## Question: where do the long-range limits of MNDO's repulsion integrals come from?

MNDO replaces two-centre repulsion integrals by sums over a few point charges. I read that $|(sp_z|ss)|$ tends to $D_1/R^2$ and that $(p_zp_z|ss)-(p_xp_x|ss)$ tends to $3D_2^2/R^3$. How does this follow, and why is the second limit stated for a difference? Can I use the limits for a C–H bond of methane at 1.09 Å?

## Answer

The point charges are placed so as to reproduce the multipole moments of the orbital products, and those moments fix the limits. One C–H pair with five basis functions shows this in closed form.

**The model**

Use atomic units and count electron density as positive. Atom A (carbon) sits at the origin with $2s$, $2p_x$, $2p_y$, $2p_z$. Atom B (hydrogen) sits at $z=R$ with one $1s$ function. The integral $(\mu\nu|ss)$ is the repulsion between the product $\mu\nu$ on A and the density on B. The $s$ functions are positive, and the positive lobe of $p_z$ points at B; reversing it changes the sign of $(sp_z|ss)$.

Axial symmetry gives $(p_yp_y|ss)=(p_xp_x|ss)$ and removes all mixed products except $sp_z$, leaving four distinct integrals.

Give the carbon functions a common Slater exponent $\zeta$, so that they share the radial distribution

$$w(r)=\frac{(2\zeta)^5}{24}r^4e^{-2\zeta r},\qquad \langle r\rangle=\frac{5}{2\zeta},\qquad \langle r^2\rangle=\frac{15}{2\zeta^2}.$$

The product $sp_z$ has dipole moment $\langle r\rangle/\sqrt3$. The quadrupole moment $Q=\langle(3z^2-r^2)/2\rangle$ is $2\langle r^2\rangle/5$ for $p_z^2$ and $-\langle r^2\rangle/5$ for $p_x^2$.

Now replace each product by point charges:

- $ss$: a unit charge at the nucleus.
- $sp_z$: charges $\pm\frac12$ at $z=\pm D_1$, with dipole moment $D_1$.
- $pp$: a unit charge at the nucleus, plus a quadrupole made of $-\frac12$ at the nucleus and $+\frac14$ at each of $\pm2D_2$ along the orbital's axis. This gives $Q=2D_2^2$ for $p_z^2$ and $Q=-D_2^2$ for $p_x^2$.

Matching the moments gives

$$D_1=\frac{5}{2\sqrt3\,\zeta},\qquad D_2=\sqrt{\frac{\langle r^2\rangle}{5}}=\frac{\sqrt{3/2}}{\zeta}.$$

**The four integrals**

By definition of the model, unit charges a distance $u$ apart repel with energy $f_\lambda(u)=(u^2+\lambda^2)^{-1/2}$. Here $\lambda$ is the sum of two additive terms $\rho_l$, one for each atom's multipole of order $l$:

$$c=\rho_0^A+\rho_0^B,\qquad a=\rho_1^A+\rho_0^B,\qquad b=\rho_2^A+\rho_0^B.$$

Summing over the charges yields

$$(ss|ss)=\frac{1}{\sqrt{R^2+c^2}},$$

$$(sp_z|ss)=\frac12\left[\frac{1}{\sqrt{(R-D_1)^2+a^2}}-\frac{1}{\sqrt{(R+D_1)^2+a^2}}\right],$$

$$(p_zp_z|ss)=(ss|ss)+\tfrac14f_b(R-2D_2)+\tfrac14f_b(R+2D_2)-\tfrac12f_b(R),$$

$$(p_xp_x|ss)=(ss|ss)+\tfrac12f_b\!\left(\sqrt{R^2+4D_2^2}\right)-\tfrac12f_b(R).$$

**Large distances**

For $R$ large compared with $D_1$, $D_2$, $a$, $b$ and $c$, expand in $1/R$:

$$(ss|ss)=\frac1R\left[1-\frac{c^2}{2R^2}+O(R^{-4})\right],$$

$$(sp_z|ss)=\frac{D_1}{R^2}\left[1+\frac{D_1^2-\frac32a^2}{R^2}+O(R^{-4})\right],$$

$$(p_zp_z|ss)-(ss|ss)=\frac{2D_2^2}{R^3}+\frac{8D_2^4-6b^2D_2^2}{R^5}+O(R^{-7}),$$

$$(p_xp_x|ss)-(ss|ss)=-\frac{D_2^2}{R^3}+\frac{3D_2^4+\frac32b^2D_2^2}{R^5}+O(R^{-7}).$$

Subtracting the last two gives the anisotropy

$$\Delta\equiv(p_zp_z|ss)-(p_xp_x|ss)=\frac{3D_2^2}{R^3}\left[1+\frac{\frac53D_2^2-\frac52b^2}{R^2}+O(R^{-4})\right].$$

Both of your limits appear, and neither contains an additive term.

**Comparison with the general statement**

Take arbitrary radial functions confined to two non-overlapping spheres, with the undamped Coulomb interaction. By the shell theorem B acts as a point charge. Products of $s$ and $p$ functions contain no multipoles above $l=2$, so the expansion terminates:

$$(\mu\nu|ss)=\frac{\delta_{\mu\nu}}{R}+\frac{\langle\mu|z|\nu\rangle}{R^2}+\frac{\langle\mu|\frac12(3z^2-r^2)|\nu\rangle}{R^3}.$$

With $D_1=\langle s|z|p_z\rangle$ and $D_2^2=\langle p|r^2|p\rangle/5$, this gives $D_1/R^2$ and $3D_2^2/R^3$, the limits of the point-multipole formulas.

It also explains why a difference is quoted. The Coulomb coefficient of $R^{-3}$ in $(p_zp_z|ss)$ is $2D_2^2$. The point-multipole coefficient is $2D_2^2-c^2/2$, because the damped monopole contributes at the same order. That contribution cancels in $\Delta$.

The effect of the Slater tails on A follows in closed form if B's density is contracted to a point. Let $r_<$ and $r_>$ be the smaller and larger of $r$ and $R$, and put $\xi=2\zeta R$. The Coulomb integrals are then

$$(sp_z|ss)_{\rm Coul}=\frac1{\sqrt3}\int_0^\infty w\,\frac{r_<}{r_>^2}\,dr=\frac{D_1}{R^2}\left[1-e^{-\xi}\left(1+\xi+\frac{\xi^2}{2}+\frac{3\xi^3}{20}+\frac{\xi^4}{40}\right)\right],$$

$$\Delta_{\rm Coul}=\frac35\int_0^\infty w\,\frac{r_<^2}{r_>^3}\,dr=\frac{3D_2^2}{R^3}\left[1-e^{-\xi}\left(1+\xi+\frac{\xi^2}{2}+\frac{\xi^3}{6}+\frac{\xi^4}{24}+\frac{\xi^5}{144}\right)\right].$$

These reach the same limits with exponentially decaying corrections, whereas the point-multipole formulas have relative corrections of order $R^{-2}$.

**Numbers at the bond length**

Assume these round model parameters: $\zeta$ = 1.8 bohr⁻¹; carbon additive terms $\rho_0^A$, $\rho_1^A$, $\rho_2^A$ of 1.1, 0.8 and 0.7 bohr; and $\rho_0^B$ = 1.0 bohr for hydrogen. Then $D_1$ = 0.802 bohr and $D_2$ = 0.680 bohr. The bond length is $R_0$ = 1.09 Å = 2.06 bohr.

| Quantity | Point multipoles at $R_0$ (eV) | Leading term at $R_0$ (eV) | Ratio at $R_0$ | Ratio at $10R_0$ |
|---|---|---|---|---|
| $(ss\vert ss)$ | 9.25 | 13.2 | 0.700 | 0.995 |
| $(sp_z\vert ss)$ | 2.17 | 5.14 | 0.422 | 0.990 |
| $\Delta$ | 0.943 | 4.32 | 0.218 | 0.985 |

The two integrals making up $\Delta$ at $R_0$ are $(p_zp_z|ss)$ = 9.64 eV and $(p_xp_x|ss)$ = 8.70 eV. The $R^{-3}$ coefficient of $(p_zp_z|ss)$ alone is −1.28 bohr², opposite in sign to the Coulomb value of 0.926 bohr².

At ten bond lengths the largest deviation of the three ratios from one is 1.5%. At the bond length itself, the leading terms exceed the model's dipole integral by a factor of 2.4 and its anisotropy by a factor of 4.6. For the C–H bond in this model you therefore need the full square-root expressions.

How far apart must the atoms be before the limits can be used? The plot shows each integral divided by its leading term as a function of $R$, for $\zeta$ = 1.8 bohr⁻¹ and the additive terms assumed above. The Coulomb integrals, with B contracted to a point, have practically reached their limits at twice the bond length, whereas the point-multipole ratios rise only slowly, most slowly for $\Delta$, and need ten bond lengths to come within about 1.5% of one.

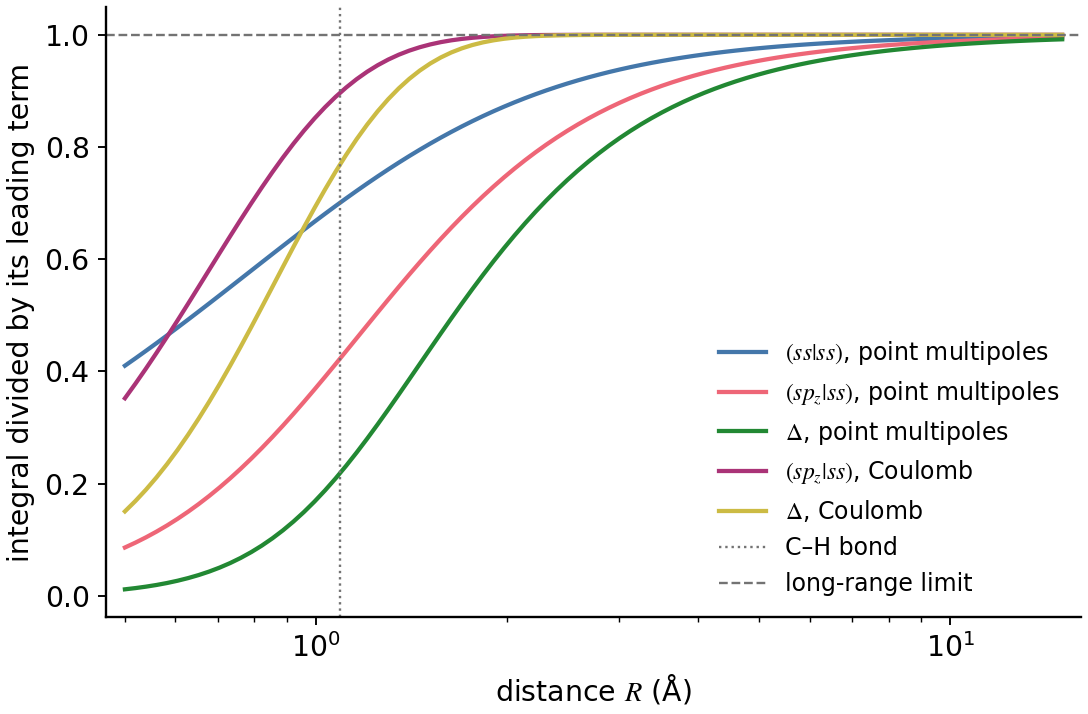

